\section*{Low injection at a high--low rear junction}

\subsection*{Question (20 marks)}

A silicon photodiode has a p-type base with acceptor density $N_1$. Its rear carries an aluminium-alloyed p$^+$ layer with acceptor density $N_2$ and width $w$. Electrons in this layer have diffusion coefficient $D_2$ and diffusion length $L_2$, and they recombine at its outer face with surface velocity $S$. The effective intrinsic densities of base and layer are $n_1$ and $n_2$. For low injection in the base, the layer presents to the base the effective recombination velocity
\begin{equation}
S_0=\frac{N_1 n_2^2}{N_2 n_1^2}\,\frac{D_2}{L_2}\,
\frac{s+\tanh(w/L_2)}{1+s\tanh(w/L_2)},\qquad s=\frac{S L_2}{D_2}.
\label{eq:S0}
\end{equation}

\begin{enumerate}
\item[(a)] Find the electron flux into the p$^+$ layer for a given excess density at its inner edge. (5 marks)
\item[(b)] Identify the step at which low injection in the base enters equation~\eqref{eq:S0}. (3 marks)
\item[(c)] Drop this assumption and derive the first correction. (4 marks)
\item[(d)] Find the excess density at the rear of the short-circuited, uniformly illuminated base, to first order in the light. (4 marks)
\item[(e)] Evaluate the correction for the model diode below and check the injection level in the p$^+$ layer. (4 marks)
\end{enumerate}

The dimensions and the photon flux are set conditions. All other entries are assumed parameters of a model diode.

\begin{center}
\begin{tabular}{llll}
Quantity & Value & Unit & Status\\ \hline
$N_1$ & 10¹⁵ & cm$^{-3}$ & assumed\\
$N_2$ & 10¹⁹ & cm$^{-3}$ & assumed\\
$n_1$ & 10¹⁰ & cm$^{-3}$ & assumed\\
$n_2$ & 4 × 10¹⁰ & cm$^{-3}$ & assumed\\
$D_2$ & 5 & cm$^2$/s & assumed\\
$L_2$ & 4000 & nm & assumed\\
$S$ & 10⁶ & cm/s & assumed\\
Electron diffusion coefficient of the base, $D_1$ & 35 & cm$^2$/s & assumed\\
$w$ & 5000 & nm & given\\
Base thickness $W$ & 0.02 & cm & given\\
Absorbed photon flux $\Phi$ & 10¹⁷ & cm$^{-2}$\,s$^{-1}$ & given
\end{tabular}
\end{center}

\subsection*{Conventions and retained premises}

Fluxes are particle fluxes, positive towards the rear. The excess electron density is $\Delta$ at the base edge of the high--low transition and $m(x)$ in the p$^+$ layer, where $x$ runs from the inner edge, $x=0$, to the outer face, $x=w$. The quasi-Fermi splitting divided by $k_BT$ is $u$. The effective intrinsic densities are defined by
\begin{equation}
np=n_i^2e^{u},\qquad n_i=n_1\ \text{or}\ n_2 .
\label{eq:np}
\end{equation}

The following premises hold throughout. The state is steady, and each region is uniformly doped with fully ionised acceptors. Both regions are quasi-neutral outside the transition. Both quasi-Fermi levels are flat across the transition, and no carriers recombine or are generated inside it. The p$^+$ layer is in low injection and has no generation. The equilibrium electron densities $n_1^2/N_1$ and $n_2^2/N_2$ are dropped beside $N_1$ and $N_2$. The assumption under examination is the separate one that $\Delta\ll N_1$.

\subsection*{Solution}

\paragraph{(a) Flux into the layer.}
In the p$^+$ layer the electrons are minority carriers that move by diffusion. With lifetime $L_2^2/D_2$ their excess density obeys
\begin{equation}
D_2\frac{d^2m}{dx^2}=\frac{D_2}{L_2^2}\,m,\qquad
-D_2\left.\frac{dm}{dx}\right|_{x=w}=S\,m(w).
\end{equation}
The solution with edge value $m(0)$ is
\begin{equation}
m(x)=m(0)\,
\frac{\cosh\frac{w-x}{L_2}+s\sinh\frac{w-x}{L_2}}
{\cosh\frac{w}{L_2}+s\sinh\frac{w}{L_2}} .
\end{equation}
At the outer face the numerator equals 1 and its derivative with respect to $x$ equals $-s/L_2$. Hence the outward flux there is $(D_2 s/L_2)\,m(w)=S\,m(w)$, as the boundary condition demands. At the inner edge the flux is
\begin{equation}
F=-D_2\left.\frac{dm}{dx}\right|_{x=0}
=\frac{D_2}{L_2}\,B\,m(0),\qquad
B=\frac{s+\tanh(w/L_2)}{1+s\tanh(w/L_2)} .
\label{eq:flux}
\end{equation}
Since the transition neither generates nor absorbs electrons, $F$ is also the flux that leaves the base.

\emph{Marks: equation and boundary condition 2, profile 2, flux 1.}

\paragraph{(b) Where low injection enters.}
Equation~\eqref{eq:flux} contains neither $N_1$ nor $\Delta$. The base enters through the relation between $m(0)$ and $\Delta$. Flat quasi-Fermi levels give $u$ the same value at both edges of the transition, so by equation~\eqref{eq:np} the ratio $np/n_i^2$ is the same at both edges. Subtracting the equilibrium value 1 from each side gives
\begin{equation}
\frac{\Delta\,(N_1+\Delta)}{n_1^2}=\frac{m(0)\,N_2}{n_2^2}=e^u-1 .
\label{eq:match}
\end{equation}
The bracket on the left is the hole density at the base edge. It holds the dopant contribution $N_1$ and the excess holes, whose density equals $\Delta$ by quasi-neutrality. Low injection replaces this bracket by $N_1$. Then
\begin{equation}
m(0)=r\Delta,\qquad r=\frac{N_1n_2^2}{N_2n_1^2},
\end{equation}
and $F/\Delta=r(D_2/L_2)B$, which is equation~\eqref{eq:S0}. The assumption therefore enters in the matching condition, where the hole density of the base is set equal to its doping.

\emph{Marks: continuity of $np/n_i^2$ 1, hole density of the base 1, recovery of $S_0$ 1.}

\paragraph{(c) The first correction.}
Keep the full bracket in equation~\eqref{eq:match}. The edge density in the layer becomes
\begin{equation}
m(0)=r\Delta\left(1+\frac{\Delta}{N_1}\right).
\label{eq:medge}
\end{equation}
Insert this in equation~\eqref{eq:flux} and divide by $\Delta$:
\begin{equation}
S_{\mathrm{eff}}=\frac{F}{\Delta}
=S_0\left(1+\frac{\Delta}{N_1}\right).
\label{eq:Seff}
\end{equation}
The first correction is the relative increase $\Delta/N_1$. Under the retained premises the series ends with this term, because the left side of equation~\eqref{eq:match} is quadratic in $\Delta$ and the flux is linear in $m(0)$.

The sign follows from the same equation. At a fixed $\Delta$, the added holes raise the product $np$ in the base and hence the splitting $u$. The higher splitting raises the electron density in the p$^+$ layer, and with it the flux into the layer. The effective velocity is thus no longer a constant of the junction but depends on the density that it helps to set.

If the flux $F$ is prescribed instead of $\Delta$, equation~\eqref{eq:Seff} is a quadratic equation for $\Delta$. Its positive root is
\begin{equation}
\Delta=\frac{N_1}{2}\left(\sqrt{1+\frac{4F}{S_0N_1}}-1\right)
=\frac{F}{S_0}\left(1-\frac{F}{S_0N_1}+\dots\right).
\label{eq:root}
\end{equation}
At a prescribed flux the correction lowers the excess density, by the relative amount $F/(S_0N_1)$ in first order.

\emph{Marks: edge density 2, corrected velocity 1, sign with reason 1.}

\paragraph{(d) Excess density at the rear of the base.}
The correction is needed to first order in $\Phi$, so $\Delta$ is needed to first order as well. At this order the electrons in the base diffuse with coefficient $D_1$ and the rear velocity is $S_0$. Changes of $\Delta$ that are quadratic in $\Phi$, whether from the base transport or from equation~\eqref{eq:Seff}, alter $\Delta/N_1$ in second order.

Let $y$ run from the collecting front junction, $y=0$, to the rear, $y=W$. The model has uniform generation $g=\Phi/W$, no recombination inside the base, and zero excess density at the short-circuited front junction. The widths of the junction regions are left out of $W$. The excess density $\nu(y)$ then obeys
\begin{equation}
D_1\frac{d^2\nu}{dy^2}=-g,\qquad \nu(0)=0,\qquad
-D_1\left.\frac{d\nu}{dy}\right|_{y=W}=S_0\,\nu(W).
\end{equation}
Two integrations and the two boundary conditions give
\begin{equation}
\nu(y)=\frac{gW(2D_1+S_0W)}{2D_1(D_1+S_0W)}\,y-\frac{g}{2D_1}\,y^2 .
\end{equation}
At the rear this becomes
\begin{equation}
\Delta=\nu(W)=\frac{\Phi W}{2(D_1+S_0W)} .
\label{eq:Delta}
\end{equation}
The relative correction to the effective velocity is therefore
\begin{equation}
\varepsilon=\frac{\Delta}{N_1}=\frac{\Phi W}{2N_1(D_1+S_0W)} .
\label{eq:eps}
\end{equation}

The share of the generated electrons that the rear junction removes is, in lowest order,
\begin{equation}
f=\frac{S_0\Delta}{\Phi}=\frac{S_0W}{2(D_1+S_0W)} .
\end{equation}
Its derivative with respect to $S_0$ is $D_1W/[2(D_1+S_0W)^2]$. A velocity change $\varepsilon S_0$, taken alone with the base transport left linear, changes this share by
\begin{equation}
\delta f=\varepsilon f\,\frac{D_1}{D_1+S_0W} .
\label{eq:df}
\end{equation}

\emph{Marks: equation with boundary conditions 1, profile 1, rear density 1, correction 1.}

\paragraph{(e) Size in the model diode.}
The data give $s=$ 80, $B=$ 1.17 and $r=$ 0.00160. Equation~\eqref{eq:S0} then yields an effective velocity $S_0$ of 23.5 cm/s. By equation~\eqref{eq:Delta} the excess density at the rear is 2.82 × 10¹³ cm$^{-3}$.

Division by $N_1$ gives the correction: $\varepsilon$ is 2.82 percent. It raises the effective velocity from 23.48 cm/s to 24.14 cm/s. The rear junction removes 0.662 percent of the generated electrons in lowest order. The corrected junction condition alone adds 0.0184 percentage points to this share, by equation~\eqref{eq:df}.

The effective recombination velocity $S_{\mathrm{eff}}$ of equation~\eqref{eq:Seff} is plotted against the excess density $\Delta$ at the base edge, together with its low-injection value $S_0$; the dopings and the layer parameters are those of the model diode. At the excess density of the illuminated diode the two curves nearly coincide. At $\Delta=N_1$ the effective velocity is twice $S_0$, and far above this density it grows in proportion to $\Delta$.

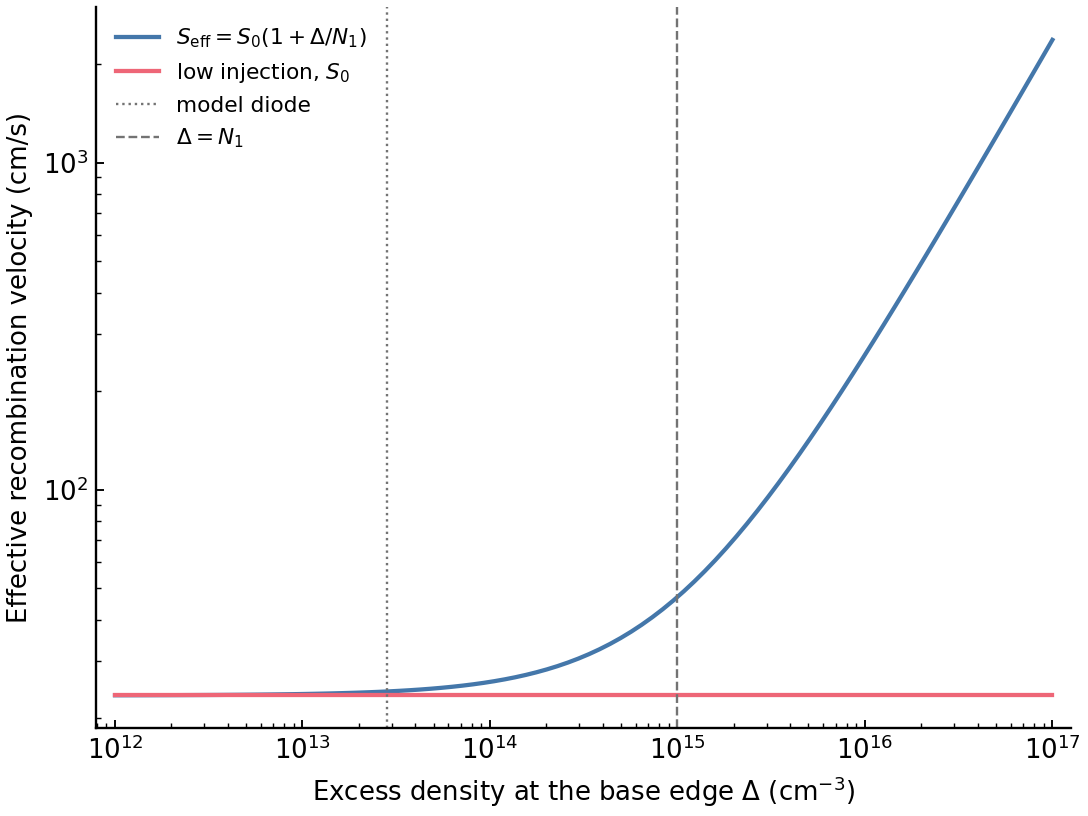

Equation~\eqref{eq:eps} is linear in $\Phi$. It reaches one tenth at the photon flux
\begin{equation}
\Phi_{1/10}=\frac{N_1(D_1+S_0W)}{5W},
\end{equation}
which is 3.55 × 10¹⁷ cm$^{-2}$\,s$^{-1}$ for this diode.

The p$^+$ layer was kept in low injection. Equation~\eqref{eq:medge} gives its edge density $m(0)$ as 4.64 × 10¹⁰ cm$^{-3}$, so $m(0)/N_2$ is 4.64 × 10⁻⁹. If the excess holes of the layer are also kept in the matching condition, $m(0)$ in equation~\eqref{eq:match} is replaced by $m(0)[1+m(0)/N_2]$. This lowers $m(0)$ by the relative amount $m(0)/N_2$ in first order, which is less than one millionth here. The correction $\varepsilon$ to the matching condition therefore comes from the holes of the base.

\emph{Marks: $S_0$ 1, rear density 1, correction 1, injection level of the layer 1.}

\subsection*{Result}

Low injection in the base enters where the hole density at the base edge is set equal to $N_1$. Without this assumption the effective velocity is $S_0(1+\Delta/N_1)$. For the model diode under the stated light the increase is 2.82 percent.